# The elastic incoherent structure factor of a ring with six orientations

## Problem

A model of solid benzene consists of rigid molecules, each with six protons at the corners of a regular hexagon of assumed radius $r$ = 2.5 Å. The centre and the sixfold axis of each molecule are fixed. The molecule jumps about this axis by $+\pi/3$ or $-\pi/3$, with equal probability and without memory of earlier jumps. The assumed mean time between jumps is $\tau$ = 20 ps. The motion is classical, a jump takes no time, and there are no vibrations. The sample is a powder in which all orientations of the hexagon are equally likely. The signal considered is the single, incoherent scattering of neutrons by the protons.

**(a)** Derive the elastic fraction of this signal, the elastic incoherent structure factor (EISF), and evaluate it at $Q$ = 1.0 Å⁻¹.

**(b)** Find the weights and widths of the other spectral lines at the same $Q$.

**(c)** At $Q$ = 0.5, 1.0, 1.5, 2.0 and 3.0 Å⁻¹, compare the EISF with those of a proton spread uniformly over the circle of radius $r$, over a spherical surface of radius $r$, and through the interior of a sphere. Choose the radius $a$ of the last so that the small-$Q$ behaviour agrees.

**(d)** An ideal instrument counts as elastic every energy transfer between $-\varepsilon$ and $+\varepsilon$, with $\varepsilon$ = 0.002 meV. What fraction does it report at $Q$ = 1.0 Å⁻¹? Repeat for an assumed slower motion with $\tau$ = 2000 ps.

## Solution, in comments on each step

### (a) From the motion to the elastic fraction

**A fraction of what?** Let $\hbar\mathbf Q$ and $\hbar\omega$ be the momentum and energy given up by the neutron. In the first Born approximation, with unpolarised neutrons and uncorrelated nuclear spins, the incoherent cross section is proportional to $(k_f/k_i)\,S(\mathbf Q,\omega)$, where $k_i$ and $k_f$ are the initial and final wavenumbers. For a proton on the classical path $\mathbf R(t)$, Van Hove's formula reads

$$
S(\mathbf Q,\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{-i\omega t}I_s(\mathbf Q,t)\,dt,\qquad
I_s(\mathbf Q,t)=\left\langle e^{i\mathbf Q\cdot[\mathbf R(t)-\mathbf R(0)]}\right\rangle . \tag{1}
$$

The brackets denote the equilibrium average. Inverting the transform at $t=0$ gives $\int S\,d\omega=I_s(\mathbf Q,0)=1$. The area of any line in $S$, taken at fixed $\mathbf Q$, is therefore already a fraction of the total.

**Why a jump that restores the hexagon is visible.** A jump permutes the six positions and leaves the sum of $e^{i\mathbf Q\cdot\mathbf R}$ over the protons unchanged. Equation (1), however, follows one proton, and that proton moves to a neighbouring corner. All six protons visit the same sites with the same statistics, so one stands for all. Their moving together does not enter, because (1) contains no product of phases of different protons.

**Why "elastic" means "long time".** Suppose that $I_s$ tends to a constant $I_\infty$ as $|t|\to\infty$ and that the remainder $I_s-I_\infty$ is absolutely integrable. Transforming the two parts separately gives

$$
S(\mathbf Q,\omega)=I_\infty(\mathbf Q)\,\delta(\omega)+S_{\rm qe}(\mathbf Q,\omega). \tag{2}
$$

The quasielastic part $S_{\rm qe}$ is the transform of an integrable function and is thus bounded. It puts no finite weight at the single point $\omega=0$, so the elastic fraction is $I_\infty$.

**Where the square comes from.** Let the proton occupy sites $\mathbf r_k$ with equilibrium probabilities $p_k$, and let $P(k,t|j)$ be the probability of finding it at site $k$ a time $t$ after it was at site $j$. Then

$$
I_s(\mathbf Q,t)=\sum_{j,k}p_j\,P(k,t|j)\,e^{i\mathbf Q\cdot(\mathbf r_k-\mathbf r_j)} . \tag{3}
$$

If the proton forgets its starting point, $P(k,t|j)\to p_k$. The double sum then splits into a single sum times its complex conjugate:

$$
I_\infty(\mathbf Q)=|F(\mathbf Q)|^2,\qquad F(\mathbf Q)=\sum_k p_k\,e^{i\mathbf Q\cdot\mathbf r_k}. \tag{4}
$$

One factor comes from the initial position and the other from the final position. For a continuous distribution the sum becomes an integral over the normalised probability density. Moving the origin multiplies $F$ by a phase and leaves (4) unchanged; we put the origin at the centre of the ring.

**The forgetting has to be proved.** Take $N$ equally spaced sites on the circle, numbered modulo $N$. The rate of jumping to each neighbour is $1/(2\tau)$, so the occupation probabilities obey

$$
\frac{dP_k}{dt}=\frac{P_{k+1}+P_{k-1}-2P_k}{2\tau}.
$$

Substituting $P_k\propto e^{2\pi i lk/N}e^{-\lambda_l t}$ gives the decay rates

$$
\lambda_l=\frac{1-\cos(2\pi l/N)}{\tau},\qquad l=0,\dots,N-1. \tag{5}
$$

A start at site $j$ is the superposition $\delta_{kj}=N^{-1}\sum_l e^{2\pi i l(k-j)/N}$. Since $\lambda_l=\lambda_{N-l}$, the sine terms cancel, and

$$
P(k,t|j)=\frac1N\sum_{l=0}^{N-1}e^{-\lambda_l|t|}\cos\frac{2\pi l(k-j)}{N}. \tag{6}
$$

The modulus $|t|$ extends the result to negative times, because equal forward and backward rates make the equilibrium process reversible. Here $\lambda_0=0$ and all other rates are positive. Hence $P\to1/N=p_k$ with an exponentially decaying remainder, which establishes the premises of both (2) and (4).

**Square first, average afterwards.** Each grain of the powder keeps its orientation and contributes its own intensity. The quantity to average over the direction of $\mathbf Q$ is therefore $|F|^2$, or at finite time the whole of (3). Each term contains a fixed vector $\mathbf d=\mathbf r_k-\mathbf r_j$. With $\mu$ the cosine of the angle between $\mathbf Q$ and $\mathbf d$, and a bar for the directional average,

$$
\overline{e^{i\mathbf Q\cdot\mathbf d}}=\frac12\int_{-1}^{1}e^{iQd\mu}\,d\mu=\frac{\sin Qd}{Qd}\equiv j_0(Qd),\qquad j_0(0)=1. \tag{7}
$$

Sites $n$ steps apart are joined by a chord $d_n=2r\sin(\pi n/N)$. For each $n=0,\dots,N-1$ there are $N$ ordered pairs, which reduces the prefactor $1/N^2$ in $|F|^2$ to $1/N$. The powder EISF is

$$
A_0(Q)=\overline{|F|^2}=\frac1N\sum_{n=0}^{N-1}j_0\!\left(2Qr\sin\frac{\pi n}{N}\right). \tag{8}
$$

The term $n=0$ is the chance $1/N$ that the proton is found on its starting site. The other terms vanish as $Q\to\infty$, so $A_0$ tends to $1/N$. The time $\tau$ has dropped out.

**The hexagon.** For $N=6$ the chords are $0,\ r,\ \sqrt3\,r,\ 2r,\ \sqrt3\,r,\ r$. Write $x=Qr$, $s_1=j_0(x)$, $s_2=j_0(\sqrt3\,x)$ and $s_3=j_0(2x)$. Then

$$
A_0=\tfrac16\,(1+2s_1+2s_2+s_3). \tag{9}
$$

The units cancel in $x$ = (1.0 Å⁻¹)(2.5 Å) = 2.50, and the sines are taken in radians. This gives $s_1$ = 0.2394, $s_2$ = -0.2143 and $s_3$ = -0.1918, so the elastic fraction is $A_0$ = **0.143**.

### (b) Where the rest of the intensity goes

**The same chords fix the other weights.** Inserting (6) and (7) into (3) gives the powder average

$$
\overline{I_s}=\sum_{l=0}^{N-1}A_l\,e^{-\lambda_l|t|},\qquad
A_l=\frac1N\sum_{n=0}^{N-1}j_0(Qd_n)\cos\frac{2\pi ln}{N}. \tag{10}
$$

**Six modes make four lines.** For $N=6$ the modes $l=1,5$ share one rate and the modes $l=2,4$ share another. Define $W_1=A_1+A_5$, $W_2=A_2+A_4$ and $W_3=A_3$. The transform (1) turns $e^{-\lambda|t|}$ into $\lambda/[\pi(\lambda^2+\omega^2)]$. Per unit energy transfer $E=\hbar\omega$, the spectrum is therefore

$$
\frac{\overline S}{\hbar}=A_0\,\delta(E)+\sum_{l=1}^{3}\frac{W_l}{\pi}\,\frac{\Gamma_l}{\Gamma_l^2+E^2},\qquad \Gamma_l=\hbar\lambda_l. \tag{11}
$$

Each $\Gamma_l$ is a half width at half maximum. The energy scale is $\hbar/\tau$ = (0.6582 meV ps)/(20 ps) = 0.0329 meV.

| Line | Weight | Value | Half width | Value (meV) |
|---|---|---|---|---|
| elastic | $(1+2s_1+2s_2+s_3)/6$ | 0.1431 | $0$ | 0 |
| $l=1,5$ | $(1+s_1-s_2-s_3)/3$ | 0.5485 | $\hbar/(2\tau)$ | 0.0165 |
| $l=2,4$ | $(1-s_1-s_2+s_3)/3$ | 0.2610 | $3\hbar/(2\tau)$ | 0.0494 |
| $l=3$ | $(1-2s_1+2s_2-s_3)/6$ | 0.0474 | $2\hbar/\tau$ | 0.0658 |

The terms in $s_1$, $s_2$ and $s_3$ cancel in the sum of the weights, which equals 1 at every $Q$. The weights depend on $Qr$ and not on $\tau$, while the widths depend on $\tau$ and not on $Q$.

### (c) What the elastic fraction says about the geometry

For each comparison motion we assume that the proton forgets its starting point, so that (4) applies.

**Averaging before squaring describes another motion.** If each molecule itself tumbles through all orientations, its proton covers a spherical surface uniformly. The directional average then belongs inside $F$, and (7) gives $F=j_0(Qr)$:

$$
A_0^{\rm surface}=j_0^2(Qr). \tag{12}
$$

For the hexagon, (7) gives $\overline F=j_0(Qr)$ as well, since every site lies at distance $r$ from the origin. Consequently

$$
A_0-j_0^2(Qr)=\overline{|F|^2}-\left|\overline F\right|^2=\overline{\left|F-\overline F\right|^2}\ \ge 0 .
$$

The jump model cannot fall below isotropic rotation of the same radius. Nor can its EISF vanish, because $F$ is continuous in direction and equals 1 when $\mathbf Q$ lies along the axis. At $Q=\pi/r$ = 1.26 Å⁻¹, where (12) has its first zero, (9) gives 0.121.

**A filled sphere is a sum of shells, added as amplitudes.** For uniform density inside radius $a$, the shell between $\rho$ and $\rho+d\rho$ has probability $3\rho^2d\rho/a^3$. Integration by parts gives

$$
F=\frac{3}{a^3}\int_0^a\rho^2 j_0(Q\rho)\,d\rho=\frac{3j_1(Qa)}{Qa},\qquad j_1(y)=\frac{\sin y-y\cos y}{y^2},
$$

and so

$$
A_0^{\rm interior}=\left[\frac{3j_1(Qa)}{Qa}\right]^2. \tag{13}
$$

Neither (12) nor (13) depends on the direction of $\mathbf Q$, so the powder average leaves them unchanged.

**Small $Q$ measures a size.** By (4) and (7), the powder EISF is the mean of $j_0(Qd)$, where $d$ is the distance between two positions drawn independently from the distribution. If $\mathbf u$ is the displacement from the mean position, independence gives $\langle d^2\rangle=2\langle u^2\rangle$. With $j_0(y)=1-y^2/6+y^4/120-\dots$, it follows that

$$
A_0=1-\tfrac13Q^2\langle u^2\rangle+O(Q^4).
$$

The hexagon, the circle and the spherical surface all have $\langle u^2\rangle=r^2$. The filled sphere has $\langle u^2\rangle=3a^2/5$ and matches them when $a=\sqrt{5/3}\,r$ = 3.23 Å. With this choice, (9), (12) and (13) all begin as $1-x^2/3$. Their next terms are $x^4/20$, $2x^4/45$ and $x^4/21$, respectively.

**Counting the sites takes large $Q$.** Letting $N\to\infty$ turns (8) into the result for the full circle,

$$
A_0^{\rm circle}=\frac1\pi\int_0^\pi j_0(2x\sin\vartheta)\,d\vartheta . \tag{14}
$$

Two points separated by the angle $\varphi$ have $d^2=r^2(2-e^{i\varphi}-e^{-i\varphi})$, so $d^{2m}$ contains harmonics of $\varphi$ up to order $m$. The average over the circle removes every nonzero harmonic. The average over six sites removes those whose order is not a multiple of 6. The two averages thus agree for $m\le5$. At $m=6$ the terms $e^{\pm6i\varphi}$ survive on the hexagon and add $2r^{12}$. Since the series of $j_0(y)$ contains $+y^{12}/13!$,

$$
A_0-A_0^{\rm circle}=\frac{2x^{12}}{13!}+O(x^{14}).
$$

Equations (9), (14), (12) and (13) give these values:

| $Q$ (Å⁻¹) | $Qr$ | Six sites | Circle | Spherical surface | Sphere interior |
|---|---|---|---|---|---|
| 0.5 | 1.25 | 0.5872 | 0.5872 | 0.5764 | 0.5817 |
| 1.0 | 2.50 | 0.1431 | 0.1431 | 0.0573 | 0.0780 |
| 1.5 | 3.75 | 0.1475 | 0.1466 | 0.0232 | 0.0018 |
| 2.0 | 5.00 | 0.1203 | 0.1067 | 0.0368 | 0.0048 |
| 3.0 | 7.50 | 0.2261 | 0.0803 | 0.0156 | 0.0009 |

At 1.0 Å⁻¹ the six-site value is more than twice that for isotropic rotation, yet it exceeds the value for the circle by no more than one part in a thousand. At 3.0 Å⁻¹ it is more than twice the value for the circle.

The six-site curve follows that of the circle up to about 1.5 Å⁻¹ and then leaves it to oscillate about its limit $1/6$, while the three continuous distributions tend to zero. The plot shows (9), (14), (12) and (13) against $Q$ for $r$ = 2.5 Å and $a$ = 3.23 Å. At small $Q$ all four fall together, because they share the same $\langle u^2\rangle$.

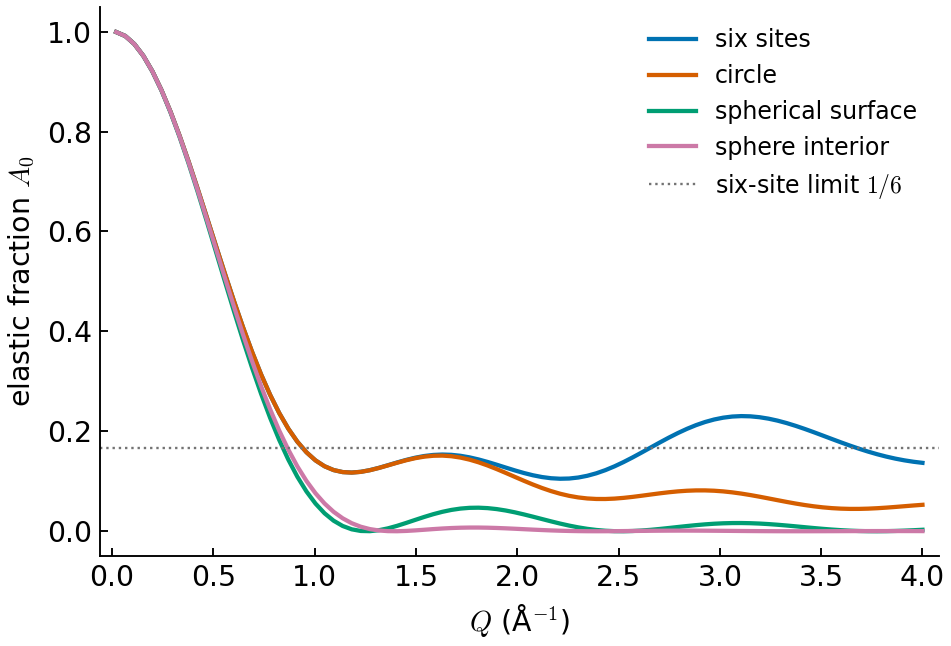

### (d) How long a "long time" is

**A finite window collects part of every Lorentzian.** Integrating (11) from $-\varepsilon$ to $+\varepsilon$ at fixed $Q$ gives the reported fraction

$$
f=A_0+\frac2\pi\sum_{l=1}^{3}W_l\arctan\frac{\varepsilon}{\Gamma_l}. \tag{15}
$$

The weights found in (b) are positive and add up to $1-A_0$. Using $\arctan y\le y$ for $y\ge0$ and $\Gamma_l\ge\Gamma_1=\hbar/(2\tau)$, we obtain

$$
0\le f-A_0\le\frac4\pi\,\frac{\varepsilon\tau}{\hbar}\,(1-A_0).
$$

The reported fraction therefore approaches the EISF when $\tau$ is short compared with $\hbar/\varepsilon$ = (0.6582 meV ps)/(0.002 meV) = 329 ps.

For $\tau$ = 20 ps, the ratio $\varepsilon\tau/\hbar$ is 0.0608 and (15) gives $f$ = **0.193**. The excess over $A_0$ is 0.050, within the bound of 0.066. For $\tau$ = 2000 ps, the ratio is 6.08 and $f$ = **0.922**, although the EISF is still 0.143.

**The order of the limits matters.** In (15), letting $\varepsilon\to0$ at fixed $\tau$ gives $f\to A_0$. Letting $\tau\to\infty$ at fixed $\varepsilon$ gives $f\to1$, the value for a proton at rest. The EISF is the first of these limits, in which the proton has time to sample all six sites.